\section*{Premises and setting}

I take two initially flat, stress-free wafers of the same cubic crystal, with radius $R$, thicknesses $h_1$ and $h_2$, (001) faces and aligned cube axes, which serve as $x$ and $y$. I write $H=h_1+h_2$ and $t=h_1/h_2$. The $z$ axis points from wafer 2 to wafer 1 and starts at the mid-plane of the stack. The mid-planes of the wafers then lie at $z_1=h_2/2$ and $z_2=-h_1/2$, and the interface at $z=(h_2-h_1)/2$. A deflection $w=kr^2/2$, with $r^2=x^2+y^2$, has curvature $k$ and bow $kR^2/2$. Tension is positive.

The wafers are linearly elastic Kirchhoff plates in plane stress, with von K\'arm\'an strains, $H\ll R$ and small slopes. The temperature is constant, gravity is omitted and the bond has no thickness. A chuck holds both wafers at $w=k_0r^2/2$, with $k_0>0$, by frictionless normal forces. The bond forms after the wafers have finished slipping, and it forbids further slip. The pair is then released.

For a strain $\varepsilon_{xx}=a+b$, $\varepsilon_{yy}=a-b$, $\varepsilon_{xy}=c$, eliminating $\varepsilon_{zz}$ by $\sigma_{zz}=0$ gives the energy density
\begin{equation}
W=M\left(a^2+gb^2+g'c^2\right),
\label{eq:W}
\end{equation}
where the biaxial modulus and the two shear ratios are
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad
g=\frac{C_{11}-C_{12}}{M},\qquad g'=\frac{2C_{44}}{M}.
\end{equation}

My setting is silicon with $h_1=$ 200~$\mu$m and $h_2=$ 725~$\mu$m. The compiled values (Oses 2018) are $C_{11}=$ 165.64~GPa, $C_{12}=$ 63.94~GPa and $C_{44}=$ 79.51~GPa. They give $M=$ 180~GPa, $g=$ 0.564 and $g'=$ 0.882. I assume the (001) orientation, a radius $R=$ 150~mm and a chuck curvature $k_0=$ 0.02~m$^{-1}$. Numbers that depend on these choices belong to this model.

\section*{What the bond locks in}

On the chuck the strain in wafer $i$ is $\mathbf e^0-k_0(z-z_i)\mathbf 1$, where $\mathbf e^0$ is its mid-plane strain and $\mathbf 1$ is the in-plane unit tensor. For a shape of Gaussian curvature $K$, a mid-plane strain $\mathbf e$ obeys the compatibility condition
\begin{equation}
\partial_y^2e_{xx}+\partial_x^2e_{yy}-2\,\partial_x\partial_ye_{xy}=-K .
\label{eq:compat}
\end{equation}
This condition with $K=k_0^2$, in-plane equilibrium and a traction-free rim determine $\mathbf e^0$. None of the three contains the thickness, so both wafers have the same $\mathbf e^0$. With the centres aligned, the jumps in strain and in radial displacement across the interface are therefore
\begin{equation}
\Delta\varepsilon=k_0(z_1-z_2)=\frac{k_0H}{2},\qquad \Delta u=\frac{k_0Hr}{2}.
\end{equation}
In my setting the slip at the rim is 1.39~$\mu$m.

Every deformation after bonding is that of one plate, so the strain in wafer $i$ becomes
\begin{equation}
\boldsymbol\varepsilon=\mathbf e-z\boldsymbol\kappa+k_0z_i\mathbf 1,
\label{eq:strain}
\end{equation}
where $\kappa_{\alpha\beta}=\partial_\alpha\partial_\beta w$ and $\mathbf e$ obeys \eqref{eq:compat} with the current $K$.

I define the linear limit by dropping $K$, which is quadratic in curvature. A uniform state $\mathbf e=e\mathbf 1$, $\boldsymbol\kappa=k\mathbf 1$ then solves the free plate if its force and moment resultants vanish. Since $h_1z_1+h_2z_2=0$, the force condition gives $e=0$. The moment condition is
\begin{equation}
\frac{kH^3}{12}=k_0\left(h_1z_1^2+h_2z_2^2\right)=\frac{k_0h_1h_2H}{4}.
\end{equation}
The retained curvature is thus
\begin{equation}
k=fk_0,\qquad f=\frac{3h_1h_2}{(h_1+h_2)^2}=1-\frac{h_1^3+h_2^3}{H^3}.
\label{eq:f}
\end{equation}
The last form identifies the springback fraction $1-f$ as the bending stiffness of the sliding pair divided by that of the bonded plate. Integrating \eqref{eq:W} through the thickness gives the stored energy per unit area,
\begin{equation}
U_L=\frac{MH^3k_0^2}{12}\,f(1-f).
\label{eq:UL}
\end{equation}
This is the fraction $f$ of the bending energy $Mk_0^2(h_1^3+h_2^3)/12$ that the pair had on the chuck.

\section*{Dimensional analysis}

Let $m$ be the mean of the two principal curvatures after release, averaged over the wafer. It depends on $k_0$, $h_1$, $h_2$, $R$ and three elastic constants, which involve two independent dimensions, length and stress. By Buckingham's theorem $m/k_0$ is a function of five groups: $t$, $H/R$, $k_0H$, $g$ and $g'$. The overall size of the moduli drops out because the chuck prescribes a shape and supplies no stress scale.

The plate equations remove one more group. I measure $x$ and $y$ in units of $R$, $z$ and $w$ in units of $H$, and in-plane displacements in units of $H^2/R$. Every term of the strain then carries the same factor $H^2/R^2$, which leaves
\begin{equation}
\frac{m}{k_0}=\mathcal F\!\left(t,\ \frac{k_0R^2}{H},\ g,\ g'\right).
\end{equation}
Equation \eqref{eq:f} is the limit of $\mathcal F$ when its second argument tends to zero. For a given crystal I therefore have two parameters to vary: the thickness ratio and the chuck bow in units of the total thickness.

\section*{Small and large thickness ratio}

With $\delta=(h_2-h_1)/H$ the retained fraction is
\begin{equation}
f=\frac{3t}{(1+t)^2}=\frac34\left(1-\delta^2\right).
\end{equation}
It is unchanged under $t\to1/t$, so the order of the wafers on the chuck does not affect it. Its maximum is $3/4$ at equal thickness, and a thickness difference lowers it at second order. Expanding at the two ends gives
\begin{equation}
f=3t\left(1-2t+3t^2-\dots\right)\quad(t\ll1),\qquad
f=\frac3t\left(1-\frac2t+\dots\right)\quad(t\gg1).
\end{equation}
For small $t$ the thin wafer is a film with stress $\sigma=Mk_0h_2/2$, and Stoney's formula $k=6\sigma h_1/(Mh_2^2)$ reproduces the leading term $3tk_0$. This term exceeds the full result by the factor $(1+t)^2$. The excess stays below one tenth for $t<\sqrt{11/10}-1$, which on my thick wafer means $h_1<$ 35.4~$\mu$m.

The two asymptotes meet the level $3/4$ at $t=1/4$ and $t=4$, and I take these as the crossovers. More than half of the curvature is retained between the roots of $f=1/2$, which are $t=2\mp\sqrt3$. The lower root corresponds to $h_1=$ 194~$\mu$m.

My setting has $t=$ 0.276 and $f=$ 0.508, so it lies just above the lower crossover. The one-term expansion gives 0.828 and the two-term expansion 0.371, and both miss $f$ by more than a fifth. The local scaling exponent,
\begin{equation}
\frac{d\ln f}{d\ln t}=\frac{1-t}{1+t}=\delta ,
\end{equation}
runs from $1$ to $-1$ as $t$ grows and equals 0.568 here.

The residual stress in the linear limit is $M(k_0z_i-kz)$. With $\sigma_0=Mk_0H/2$ and $\xi=h_1/H$, its values on the four faces are
\begin{equation}
\frac{\sigma}{\sigma_0}=
\begin{cases}
(1-\xi)(1-3\xi) & \text{wafer 1, outer face},\\
(1-\xi)(1-3\xi+6\xi^2) & \text{wafer 1, bonded face},\\
-\xi(4-9\xi+6\xi^2) & \text{wafer 2, bonded face},\\
\xi(2-3\xi) & \text{wafer 2, outer face}.
\end{cases}
\end{equation}
As $\xi\to0$ the thin wafer carries the whole mismatch stress $\sigma_0$, and the stresses in the thick wafer vanish in proportion to $\xi$. The outer face of wafer 1 passes from tension to compression at $t=1/2$. In my setting $\sigma_0=$ 1.67~MPa, and the four stresses in the order listed are 0.459, 0.826, −0.841 and 0.487~MPa.

\section*{Small and large chuck curvature}

I now restore $K$ and restrict the released shape to uniform curvatures,
\begin{equation}
\kappa_{xx}=m+d,\qquad \kappa_{yy}=m-d,\qquad \kappa_{xy}=s,\qquad K=m^2-d^2-s^2 .
\end{equation}
All results from here on, including those on stability, refer to the energy minimum within this family.

I write the membrane stress through an Airy function, $\sigma_{xx}=\partial_y^2\phi$, $\sigma_{yy}=\partial_x^2\phi$, $\sigma_{xy}=-\partial_x\partial_y\phi$. The compliances satisfy $S_{11}+S_{12}=1/M$, $S_{11}-S_{12}=1/(gM)$ and $S_{44}=1/C_{44}$, and \eqref{eq:compat} becomes
\begin{equation}
S_{11}\left(\partial_x^4+\partial_y^4\right)\phi+(2S_{12}+S_{44})\,\partial_x^2\partial_y^2\phi=-K .
\end{equation}
The solution with a traction-free rim is
\begin{equation}
\phi=-\frac{E_mK}{64}\left(r^2-R^2\right)^2,\qquad E_m=\frac{8}{6S_{11}+2S_{12}+S_{44}},
\label{eq:phi}
\end{equation}
with $E_m=$ 147~GPa for silicon. Two integrations by parts turn the membrane energy into $-(HK/2)\int\phi\,dA$, which is $E_mHR^4K^2/384$ per unit area.

When I insert \eqref{eq:strain} into \eqref{eq:W}, the cross terms with $\mathbf e$ vanish on integration over $z$. The mean energy per unit area is then
\begin{equation}
U=U_L+\frac{MH^3}{12}\left[(m-fk_0)^2+gd^2+g's^2\right]+\frac{E_mHR^4}{384}K^2 .
\end{equation}
Silicon has $g'>g$, so at fixed $d^2+s^2$ the minimum has $s=0$. Any departure from a sphere therefore has its principal axes along the cube axes. I define
\begin{equation}
k_c=\frac{4H}{R^2}\sqrt{\frac{M}{E_m}},\qquad p=\frac{fk_0}{k_c},\qquad U_c=\frac{MH^3k_c^2}{12},
\end{equation}
together with $\mu=m/k_c$ and $\eta=d/k_c$. In these variables
\begin{equation}
\frac{U}{U_c}=\frac{1-f}{f}\,p^2+\Phi,\qquad
\Phi=(\mu-p)^2+g\eta^2+\tfrac12\left(\mu^2-\eta^2\right)^2 .
\label{eq:Phi}
\end{equation}
Minimising over $\eta$ gives $\eta=0$ for $\mu^2\le g$ and $\eta^2=\mu^2-g$ otherwise. The remaining function of $\mu$ is convex, and its minimum satisfies
\begin{equation}
\mu+\mu^3=p\quad(p\le p_b),\qquad \mu=\frac{p}{1+g}\quad(p\ge p_b),\qquad p_b=(1+g)\sqrt g .
\label{eq:branches}
\end{equation}

For small $p$ the plate stays spherical, and inverting the cubic gives
\begin{equation}
\frac{m}{k_0}=f\left(1-p^2+3p^4-\dots\right).
\end{equation}
The curvature falls one tenth short of \eqref{eq:f} at $\mu=1/3$, that is, at $p=10/27$. My setting has $k_c=$ 0.182~m$^{-1}$ and $p=$ 0.0558. The linear bow of 114~$\mu$m is reduced by 0.31 percent.

The stress acquires a correction one order earlier than the curvature. By \eqref{eq:phi} the membrane tension at the centre is $E_mm^2R^2/16$, which to leading order is $\sigma_0(fp/2)\sqrt{E_m/M}$. It amounts to 0.021~MPa here.

At $p_b=$ 1.18 the sphere bifurcates. Beyond this point the spherical solution, which would grow as $\mu\simeq p^{1/3}$, is a saddle of $\Phi$. The minimum has the principal curvatures
\begin{equation}
k_\pm=\frac{fk_0}{1+g}\left(1\pm\sqrt{1-\frac{p_b^2}{p^2}}\right),
\end{equation}
and for $p\gg p_b$ these become
\begin{equation}
k_+\simeq\frac{2fk_0}{1+g}\left(1-\frac{p_b^2}{4p^2}\right),\qquad
k_-\simeq\frac{fk_0}{1+g}\,\frac{p_b^2}{2p^2}.
\end{equation}
The plate tends to a cylinder, while its Gaussian curvature stays at $gk_c^2$. For my pair the mean retention $m/k_0$ levels off at 0.325, and $k_+/k_0$ tends to 0.650. The chuck slope at the rim is $k_0R=$ 0.063 at the bifurcation, within the premise of small slopes.

The chuck curvature $k_0$ is varied in the figure, which shows the mean and principal curvatures after release as fractions of $k_0$, at fixed $h_1=$ 200~$\mu$m, $h_2=$ 725~$\mu$m and $R=$ 150~mm and with the bond intact. The curves coincide while the plate is spherical, falling from the linear limit $f=$ 0.508 until the bifurcation at $k_0=$ 0.421~m$^{-1}$. There $k_+$ and $k_-$ split and $m/k_0$ stays at 0.325, while the spherical solution, now a saddle, continues to fall.

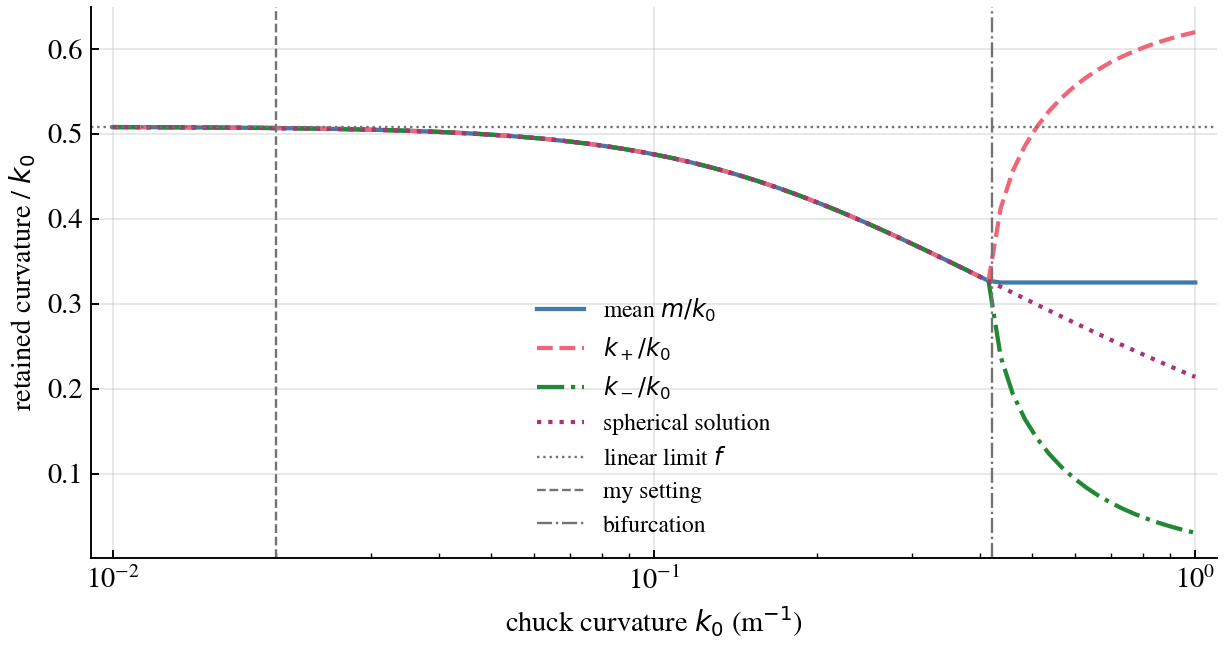

\section*{Radius and total thickness}

In terms of the chuck bow $b_0=k_0R^2/2$,
\begin{equation}
p=\frac{fb_0}{b_c},\qquad b_c=2H\sqrt{\frac{M}{E_m}} .
\end{equation}
The bow scale $b_c$, here 2.05~mm, is set by the total thickness and is independent of the radius. Pairs with equal thicknesses $h_1$, equal thicknesses $h_2$ and equal chuck bow thus retain the same bow whatever their radius.

At fixed $k_0$ and $t$, on the other hand, $p\propto R^2/H$. The leading relative correction grows as $R^4/H^2$, so small or thick pairs follow \eqref{eq:f} and large or thin pairs tend to cylinders. At my $k_0$ the bifurcation would require a radius of 688~mm. At my radius it would require both wafers to be thinned in proportion, before bonding, to $H=$ 44.0~$\mu$m.

\section*{Weak and strong bonds}

A work of separation $\Gamma$ per unit area adds the group $\Gamma/U_c$. I compare two end states: the released plate, with energy $U$, and two separate flat wafers, with energy $\Gamma$. Complete separation lowers the energy when $U>\Gamma$, and I call the chuck curvature at equality $k_s$. In the linear limit \eqref{eq:UL} gives $k_s=k_\Gamma$, with
\begin{equation}
k_\Gamma=\sqrt{\frac{12\,\Gamma}{MH^3f(1-f)}} .
\end{equation}
At fixed $H$ this threshold is lowest at $f=1/2$. My pair has $4f(1-f)=$ 0.9997, so it stores nearly the largest $U_L$ that its total thickness allows at a given $k_0$.

From \eqref{eq:Phi} and \eqref{eq:branches}, the minimum of $\Phi$ is $\mu^6+\mu^4/2\simeq p^4/2$ for small $p$, and $gp^2/(1+g)-g^2/2$ above $p_b$. With $p_\Gamma=fk_\Gamma/k_c$, a weak bond therefore has
\begin{equation}
k_s\simeq k_\Gamma\left[1-\frac{f\,p_\Gamma^2}{4(1-f)}\right]\qquad(p_\Gamma\ll1).
\end{equation}
A strong bond has
\begin{equation}
k_s=k_\Gamma\left(1+\frac{g^2U_c}{2\Gamma}\right)^{1/2}\left[1+\frac{fg}{(1-f)(1+g)}\right]^{-1/2}\qquad(\Gamma\ge\Gamma_b).
\end{equation}
The crossover $\Gamma_b$ is the energy stored at the bifurcation,
\begin{equation}
\Gamma_b=U_c\left[\frac{1-f}{f}\,p_b^2+g^3+\frac{g^2}{2}\right],\qquad U_c=\frac{4M^2H^5}{3E_mR^4}.
\end{equation}
It scales as $H^5/R^4$ at fixed $t$ and equals 0.660~J/m$^2$ for my pair. I assume $\Gamma=$ 0.1~J/m$^2$, which is below $\Gamma_b$, so the energy threshold is reached while the plate is still spherical. The linear estimate is $k_\Gamma=$ 0.183~m$^{-1}$, and solving $U=\Gamma$ on the spherical branch gives $k_s=$ 0.176~m$^{-1}$.

\section*{The crossovers in order}

The table lists the states of my model pair as the chuck curvature increases, with the bond held intact in each.

\begin{center}
\begin{tabular}{lccccc}
\hline
State & $p$ & $k_0$ (m$^{-1}$) & chuck bow (mm) & $m/k_0$ & retained bow (mm)\\
\hline
Setting & 0.0558 & 0.02 & 0.225 & 0.507 & 0.114\\
One tenth short & 0.370 & 0.133 & 1.49 & 0.458 & 0.683\\
$U=\Gamma$ & 0.491 & 0.176 & 1.98 & 0.433 & 0.856\\
Bifurcation & 1.18 & 0.421 & 4.74 & 0.325 & 1.54\\
\hline
\end{tabular}
\end{center}

The setting lies below all three crossovers in curvature. It stores 1.19~mJ/m$^2$, which is 1.2 percent of the assumed work of separation, and its retained curvature agrees with \eqref{eq:f} to better than one percent.